# The inverse fourth-power law of the heavy-boron etch stop

I write $R$ for the speed at which a silicon surface recedes in an alkaline etchant, $N_B$ for the boron density, $n$ and $p$ for the densities of conduction electrons and holes, and $kT$ for the thermal energy.

## Problem 1. Electrons in boron-doped silicon

I take a crystal in thermal equilibrium with one Fermi level $E_F$. Its bands are parabolic and rigid: the edges $E_c$ and $E_v$, the gap $E_g=E_c-E_v$ and the effective densities of states $N_c$ and $N_v$ do not depend on doping. Every boron atom is an ionised acceptor, there are no donors, and both bands obey Boltzmann statistics. Find $n$ as a function of $N_B$.

**Solution.** The densities are

$$n=N_c\,e^{-(E_c-E_F)/kT},\qquad p=N_v\,e^{-(E_F-E_v)/kT}.$$

The Fermi level cancels in their product, which gives the law of mass action,

$$np=N_cN_v\,e^{-E_g/kT}\equiv n_i^2 .$$

Neutrality requires $p=n+N_B$, so $n(n+N_B)=n_i^2$. The positive root is

$$n=\frac{2n_i^2}{N_B+\sqrt{N_B^2+4n_i^2}}\;\simeq\;\frac{n_i^2}{N_B}\qquad(N_B\gg n_i). \tag{1}$$

For the gap I use 1.12 eV, a compiled room-temperature value (Wing 2021), and I assume that it is unchanged at 80 °C. I also assume $N_c$ = 4.0 × 10¹⁹ cm⁻³ and $N_v$ = 4.0 × 10¹⁹ cm⁻³ at that temperature. The model then has $n_i$ = 4.1 × 10¹¹ cm⁻³. From here on I work at $N_B\gg n_i$, where $p\simeq N_B$.

## Problem 2. From four electrons to the fourth power

I adopt the half reactions

$$\mathrm{Si+4\,OH^-\to Si(OH)_4+4\,e^-},\qquad \mathrm{4\,H_2O+4\,e^-\to 4\,OH^-+2\,H_2},$$

which pass four electrons per silicon atom and draw no net current. My model of the surface has these premises:

- It carries $\sigma$ independent sites per unit area, each able to hold $j=0,\dots,4$ electrons with free energy $G_j$, where $G_0=0$.
- The bands are flat up to the surface, and the sites exchange electrons with the crystal fast enough to stay in equilibrium at $E_F$.
- A site with four electrons reacts at the rate $\nu$, removing one atom of volume $\Omega$ and leaving a fresh site. A site with fewer electrons does not react.
- The quantities $\sigma$, $\nu$ and $G_j-jE_c$ do not depend on doping.

Find $R$ and its limits at light and heavy doping.

**Solution.** A site with $j$ electrons has the grand-canonical weight $e^{-(G_j-jE_F)/kT}$. I eliminate $E_F$ through $e^{E_F/kT}=(n/N_c)\,e^{E_c/kT}$, so that $n$ enters as the measure of the Fermi level. The weight becomes $K_jn^j$, with the doping-independent constant

$$K_j=N_c^{-j}\,e^{-(G_j-jE_c)/kT}.$$

The etch rate is $R_0\equiv\Omega\sigma\nu$ times the probability that a site is full:

$$R=R_0\,\frac{K_4n^4}{1+K_1n+K_2n^2+K_3n^3+K_4n^4}. \tag{2}$$

At large $n$ the last term dominates the denominator, and $R\to R_0$ whatever the doping. At small $n$ the first term dominates, and $R\to R_0(n/n_*)^4$ with $n_*\equiv K_4^{-1/4}$. Inserting (1) in this second limit gives the inverse fourth-power law,

$$R\simeq R_0\left(\frac{N_0}{N_B}\right)^4,\qquad N_0\equiv\frac{n_i^2}{n_*}. \tag{3}$$

To express the critical doping $N_0$ through an energy, I define $\varepsilon=G_4/4$, the free energy per electron of a full site. Then $n_*=N_c\,e^{(\varepsilon-E_c)/kT}$, and the gap cancels:

$$N_0=N_v\,e^{-(\varepsilon-E_v)/kT}. \tag{4}$$

Comparison with the expression for $p$ shows that $N_0$ is the doping at which the Boltzmann Fermi level passes through $\varepsilon$.

## Problem 3. The smooth crossover

I now divide the four electron places of a site into $4/a$ identical, independent groups, each either empty or filled with $a$ electrons. The case $a=1$ describes four single electrons, $a=2$ two pairs, and $a=4$ one group of four. Find the rate at all dopings, its logarithmic slope, and the doping that gives a prescribed selectivity $S=R_0/R$.

**Solution.** The partition functions of independent groups multiply, so the denominator of (2) is $[1+(n/n_*)^a]^{4/a}$. Its highest term is $(n/n_*)^4=K_4n^4$, as the definition of $n_*$ requires. With $x\equiv n_*/n$,

$$\frac{R}{R_0}=\frac{x^{-4}}{(1+x^{-a})^{4/a}}=\frac{1}{(1+x^a)^{4/a}}. \tag{5}$$

By (1), $x=N_B/N_0$, and therefore

$$\boxed{R=\frac{R_0}{\left[1+(N_B/N_0)^a\right]^{4/a}}} \tag{6}$$

For other positive $a$ I define the crossover by the same expression, as an interpolation. For each $a$ the asymptotes are $R_0$ and the law (3), and they intersect at $N_B=N_0$. The rate at that doping is $2^{-4/a}R_0$, which is $R_0/16$, $R_0/4$ and $R_0/2$ for $a=1$, 2 and 4. A larger $a$ thus makes a sharper corner.

Differentiating (6) gives the slope

$$s\equiv-\frac{d\ln R}{d\ln N_B}=\frac{4x^a}{1+x^a}, \tag{7}$$

which rises from 0 through 2 at $N_0$ towards 4. Solving (5) for a selectivity $S>1$ gives

$$x_S=\left(S^{a/4}-1\right)^{1/a},\qquad N_B=N_0\,x_S. \tag{8}$$

## Problem 4. Degenerate holes

I keep the rigid bands and the same surface sites, but let the holes obey Fermi–Dirac statistics. The conduction band remains non-degenerate. Find what replaces (6), (7) and (8), and the range in which the exponent is 4.

**Solution.** I set $\eta=(E_v-E_F)/kT$ and define

$$\mathcal F_r(\eta)=\frac{1}{\Gamma(r+1)}\int_0^\infty\frac{w^r\,dw}{1+e^{w-\eta}} .$$

Neutrality now reads $N_B=N_v\mathcal F_{1/2}(\eta)$. Since $E_c-E_F=E_g+\eta kT$, the electron density is $n=(n_i^2/N_v)\,e^{-\eta}$. The derivation of (5) did not use the hole statistics, so (5) still holds, with $N_0$ given by (4) and

$$x=\frac{N_v}{N_0}\,e^{\eta}=\gamma\,\frac{N_B}{N_0},\qquad \gamma\equiv\frac{e^\eta}{\mathcal F_{1/2}(\eta)}. \tag{9}$$

The inequality $1/(1+e^{w-\eta})<e^{\eta-w}$ gives $\mathcal F_{1/2}<e^\eta$, hence $\gamma>1$. Because (5) decreases with $x$, the Boltzmann form (6) is an upper bound on the rate of the rigid-band model.

Integration by parts gives $d\mathcal F_{1/2}/d\eta=\mathcal F_{-1/2}$. Together with $d\ln x=d\eta$, this turns the slope into

$$s=\frac{4x^a}{1+x^a}\,\frac{\mathcal F_{1/2}(\eta)}{\mathcal F_{-1/2}(\eta)}. \tag{10}$$

Setting $x=x_S$ in (9) fixes $\eta$, so the doping for a selectivity $S$ is

$$N_B=N_v\,\mathcal F_{1/2}\!\left(\ln\frac{N_0x_S}{N_v}\right). \tag{11}$$

For $\eta<0$ I expand the integrand in powers of $e^\eta$ and find $\mathcal F_r=e^\eta-e^{2\eta}/2^{r+1}+\dots$. To first order in $N_B/N_v$, both $\gamma$ and $\mathcal F_{1/2}/\mathcal F_{-1/2}$ then equal

$$1+\frac{N_B}{2\sqrt2\,N_v}.$$

The pure law (3) therefore holds in the window $N_0\ll N_B\ll N_v$.

## Problem 5. Stopping in a graded layer

The etch front advances along $z$ into a profile $N_B=N_0\,e^{z/\lambda}$. I assume that the rate at each depth is given by (6) with the local doping and $a=4$. Find the position of the front as a function of time.

**Solution.** The equation of motion is $dz/dt=R_0/(1+e^{4z/\lambda})$. Integrating from a starting position $z_i$ at $t=0$ gives

$$R_0t=z-z_i+\frac{\lambda}{4}\left(e^{4z/\lambda}-e^{4z_i/\lambda}\right).$$

I define the over-etch length $L=z_i+R_0t$, the position that a front moving at $R_0$ would have reached. For a start far on the lightly doped side, $z_i/\lambda\to-\infty$, the last exponential vanishes and

$$L=z+\frac{\lambda}{4}\,e^{4z/\lambda}. \tag{12}$$

The right side increases with $z$, so the root is unique. For $L\gg\lambda$ the exponential term dominates, and

$$z\simeq\frac{\lambda}{4}\ln\frac{4L}{\lambda}. \tag{13}$$

In this limit each doubling of $L$ advances the front by $(\lambda/4)\ln2$. Differentiating (12) gives $dz/dL=1/(1+e^{4z/\lambda})=1/S$, so a small variation in the starting thickness is divided by the selectivity at the front. With degenerate holes the rate is lower at every depth, which makes the root of (12) an upper bound on the depth reached.

## Problem 6. A p++ layer in TMAH

I apply the model to p++ silicon in 25 wt% tetramethylammonium hydroxide (TMAH) at 80 °C. I represent this bath by the assumed parameters $R_0$ = 10 nm/s, $N_0$ = 2.0 × 10¹⁹ cm⁻³ and $a$ = 4, so all the results below belong to the model.

(a) Tabulate the rate and slope against doping for both statistics.

(b) Find the thickness lost from a uniform layer with $N_B$ = 1.0 × 10²⁰ cm⁻³ during an over-etch of 1200 s.

(c) Find the doping needed for a selectivity of 100.

(d) Let the doping instead rise to the value in (b) along the profile of Problem 5, with $\lambda$ = 200 nm. Locate the front 1200 s after an unretarded front would have reached $z=0$. Find how much deeper it lies where the silicon to be removed was initially 2000 nm thinner.

**Solution.** (a) The thermal energy is 30.4 meV, and (4) places $\varepsilon$ at 21.1 meV above the valence-band edge. The Boltzmann columns (B) follow from (6) and (7). For the Fermi–Dirac columns (FD) I solve the neutrality condition for $\eta$ and use (9), (5) and (10).

| $N_B$ (cm⁻³) | $R$, B (nm/s) | $s$, B | $\gamma$ | $R$, FD (nm/s) | $s$, FD |
|---|---|---|---|---|---|
| 1.0 × 10¹⁹ | 9.41 | 0.235 | 1.09 | 9.18 | 0.355 |
| 2.0 × 10¹⁹ | 5 | 2 | 1.19 | 3.31 | 3.14 |
| 5.0 × 10¹⁹ | 0.250 | 3.90 | 1.54 | 0.0448 | 5.68 |
| 1.0 × 10²⁰ | 0.0160 | 3.99 | 2.35 | 5.23 × 10⁻⁴ | 7.31 |

Between the last two rows the doping doubles and the Boltzmann rate falls by a factor of 15.6, close to the $2^4=16$ of (3). My parameters have $N_0=N_v/2$, which leaves no window $N_0\ll N_B\ll N_v$. The fourth-power form (6) therefore serves here as the upper bound on the rate, and the Fermi–Dirac slope exceeds 4 in the last two rows.

Both rates leave the plateau $R_0$ near $N_0$, but the Boltzmann rate settles onto the fourth-power asymptote (3), while the Fermi–Dirac rate lies below it and keeps steepening. The figure shows them against $N_B$ on logarithmic axes, for $R_0$ = 10 nm/s, $N_0$ = 2.0 × 10¹⁹ cm⁻³, $N_v$ = 4.0 × 10¹⁹ cm⁻³ and $a$ = 4. The horizontal line marks the selectivity of 100 asked for in (c), which the Fermi–Dirac curve reaches at the lower doping.

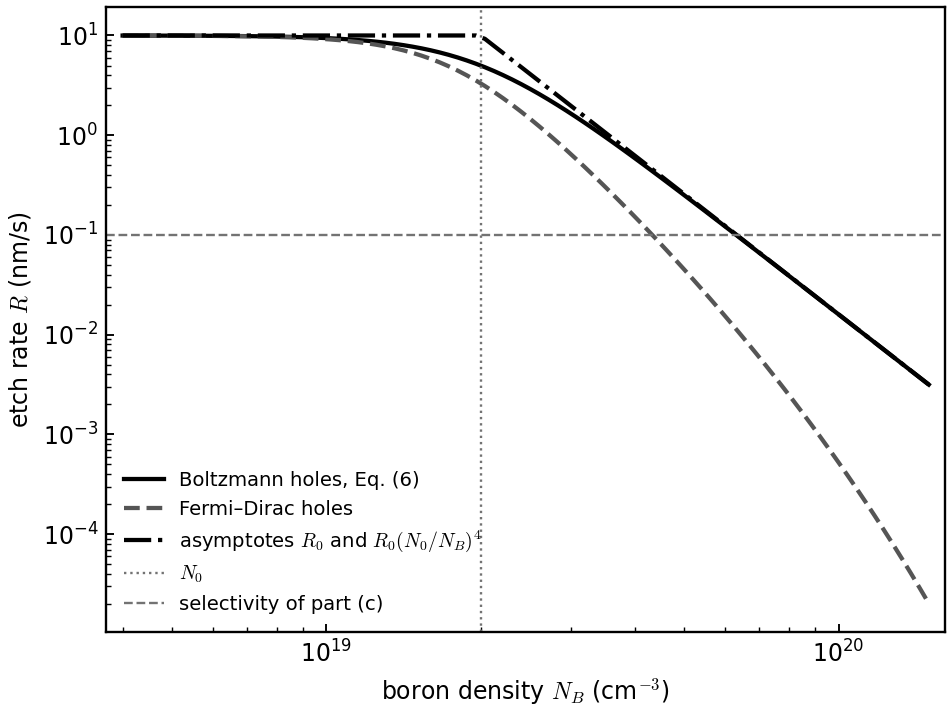

(b) During the over-etch, lightly doped silicon recedes by 12000 nm. Equation (6) gives the p++ layer a selectivity of 626, so it loses at most 19.2 nm. With Fermi–Dirac holes the selectivity is 1.91 × 10⁴ and the loss is 0.628 nm.

(c) Equation (8) gives $x_S$ = 3.15 and a doping of 6.31 × 10¹⁹ cm⁻³. Equation (11) gives the lower value 4.33 × 10¹⁹ cm⁻³, so the doping from the fourth-power form is sufficient under either statistics.

(d) With $L$ = 12000 nm, the root of (12) is $z$ = 273 nm, against 274 nm from (13). The doping at the front is 7.83 × 10¹⁹ cm⁻³, below the value in (b), so the front is still on the exponential flank. Where the silicon was initially thinner, $L$ is larger by 2000 nm and the root is 281 nm, also on the flank. Under the law (6), the etch stop reduces an initial thickness variation of 2000 nm to 7.8 nm.